Dear Marta,

Four parameters of your 1700 V 4H-SiC Schottky diode follow from four readings near 400 K: the barrier, the Richardson constant, the specific series resistance and the exponent with which that resistance grows on heating. The key reading is the current density at which the forward voltage does not respond to temperature. The readings below are made up for this exercise and rounded as data are.

THE READINGS

All hold at a junction temperature T = 400 K, which I take as known without error, as I do the set currents J₁ and J₂.

Forward voltage at J₁ = 100 A/cm²: V₁ = 1.123 V
Forward voltage at J₂ = 300 A/cm²: V₂ = 1.861 V
Temperature coefficient ∂V_F/∂T at fixed J₂: S₂ = 4.63 mV/K
Current density at which ∂V_F/∂T = 0: J₀ = 66.3 A/cm²

The standard errors, rounding included, are 2 mV for each voltage, 0.02 mV/K for S₂ and 0.5 A/cm² for J₀. I take the four errors as independent.

The task is to find the specific resistance R at 400 K, the exponent a in R ∝ T^a, the Richardson constant A* and the barrier φ, with their errors.

THE MODEL

Let q be the positive elementary charge, k the Boltzmann constant, and φ the barrier height divided by q, in volts. The premises are thermionic emission with ideality factor 1, φ and A* independent of temperature, and a series resistance independent of current. The junction carries J = Jₛ[exp(qV_j/kT) − 1], with Jₛ = A*T² exp(−qφ/kT). For J ≫ Jₛ the −1 drops out, and adding the resistive voltage gives

V_F = φ − (kT/q) ln(A*T²/J) + J R(T).   (1)

Differentiate at fixed J. The factor T in front of the logarithm gives −(k/q) ln(A*T²/J), the T² inside it gives −2k/q, and the resistance gives aJR/T:

S(J) = ∂V_F/∂T = aJR/T − (k/q)[2 + ln(A*T²/J)].   (2)

Setting S = 0 yields the condition for the zero-temperature-coefficient current density:

a J₀ R = (kT/q)[2 + ln(A*T²/J₀)].   (3)

Since ∂S/∂J = aR/T + k/(qJ) is positive for a > 0, S changes sign once. Below J₀ the forward voltage falls on heating; above J₀ it rises.

THE INVERSION

First, the resistance. Subtracting (1) at J₁ from (1) at J₂ removes φ and A*:

R = [V₂ − V₁ − (kT/q) ln(J₂/J₁)]/(J₂ − J₁) = 3.50 mΩ cm².   (4)

Second, the balance at J₀. Define r = J₂/J₀ and X = aqJ₀R/(kT), the resistive side of (3) in units of kT/q. Subtracting S(J₀) = 0 from S(J₂) = S₂ removes A*:

qS₂/k = ln r + X(r − 1),   (5)

so that X = (qS₂/k − ln r)/(r − 1) = 14.8.

Third, the exponent, from the definition of X:

a = X kT/(qJ₀R) = 2.20.   (6)

Fourth, the Richardson constant. Condition (3) reads X = 2 + ln(A*T²/J₀), hence

A* = (J₀/T²) exp(X − 2) = 152 A/(cm² K²).   (7)

Last, the barrier, from (1) at J₁:

φ = V₁ − J₁R + (kT/q) ln(A*T²/J₁) = 1.20 V.   (8)

These values let us check the dropped −1. Keeping it would add (kT/q) ln(1 + Jₛ/J) to V_F. For J ≥ J₀ this is at most (kT/q)Jₛ/J₀ = 9.49 × 10⁻¹² V, far below the error of your voltages.

HOW THE ERRORS CARRY THROUGH

I work to first order. Write ε = δJ₀/J₀, so that δr = −rε. The variation of (5) is

qδS₂/k = (r − 1)δX − (1 + rX)ε,

which gives

δX = [qδS₂/k + (1 + rX)ε]/(r − 1).   (9)

From (4), δR = (δV₂ − δV₁)/(J₂ − J₁). From (6), δa/a = δX/X − ε − δR/R. Inserting (9) and collecting the terms in ε,

δa/a = [qδS₂/k + (1 + X)ε]/[X(r − 1)] − δR/R.   (10)

From (7), δ ln A* = δX + ε, or

δ ln A* = [qδS₂/k + r(1 + X)ε]/(r − 1).   (11)

From (8), with δR inserted,

δφ = (J₂δV₁ − J₁δV₂)/(J₂ − J₁) + (kT/q) δ ln A*.   (12)

Each line is now a sum over independent errors, so the squares of its terms add. The reading J₀ enters once in each line, because its contributions were collected before squaring. The results are:

R = 3.50 ± 0.014 mΩ cm²
a = 2.20 ± 0.014
ln[A*/(1 A cm⁻² K⁻²)] = 5.03 ± 0.17
φ = 1.200 ± 0.007 V

One standard error in ln A* corresponds to the range from 129 to 180 A/(cm² K²) for A*.

The same reading J₀ thus serves the two parameters very differently. By (10), a relative error in J₀ reaches a multiplied by 0.30; by (11), it reaches A* multiplied by 20.3. For a, the largest contribution comes from S₂. For A*, it comes from J₀. If you want a better Richardson constant, locate the zero of the temperature coefficient more closely; if you want a better exponent, improve S₂ first.

Equation (12) also shows that the errors of φ and ln A* are linked: a positive error in ln A* raises the inferred φ by kT/q times that error. Please quote the two together.

A PREDICTION TO TEST

Suppose the same power law for R holds down to 350 K. Condition (3) can then be solved for J₀ at any temperature in that range. With x = aqJ₀R/(kT) it becomes x + ln x = 2 + ln(aqRA*T/k), so x eˣ = e² aqRA*T/k and

J₀(T) = [kT/(aqR(T))] W(e² aqR(T)A*T/k),   (13)

where W is the principal branch of the Lambert function, defined by W(y) exp W(y) = y. At 400 K this returns your reading. At 350 K the resistance is 2.61 mΩ cm², and the inferred central values give J₀ = 75.7 A/cm². The zero should therefore move to a higher current density when you cool the diode. A measurement of J₀ at 350 K would test the power law together with the premise that the barrier is constant or linear in temperature, since neither was checked by the four readings: they fix four parameters and leave no reading over. A linear barrier φ = φ₀ − βT leaves the form of (1) unchanged, with φ₀ in place of φ and A* exp(qβ/k) in place of A*, so the four readings lead to the same prediction.

The zero crossing of S(J) moves from 66.3 A/cm² at 400 K to 75.7 A/cm² at 350 K. Both curves follow (2) with the inferred central values of a and A* held fixed and R(T) taken from the power law. Between the two crossings, the forward voltage rises on heating at 400 K but still falls at 350 K.

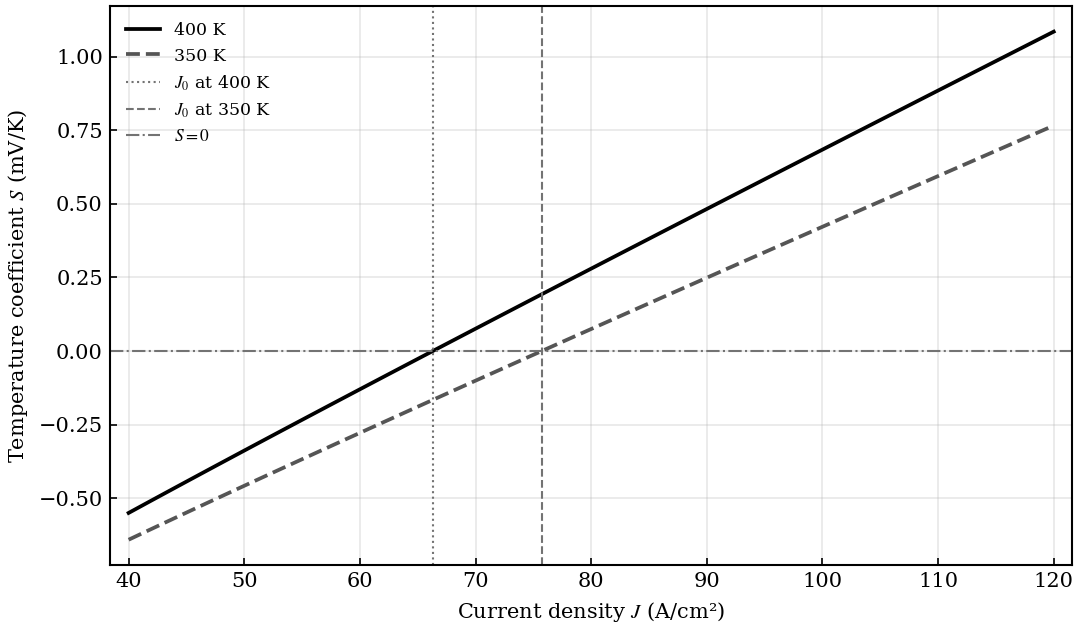

Yours,
Henrik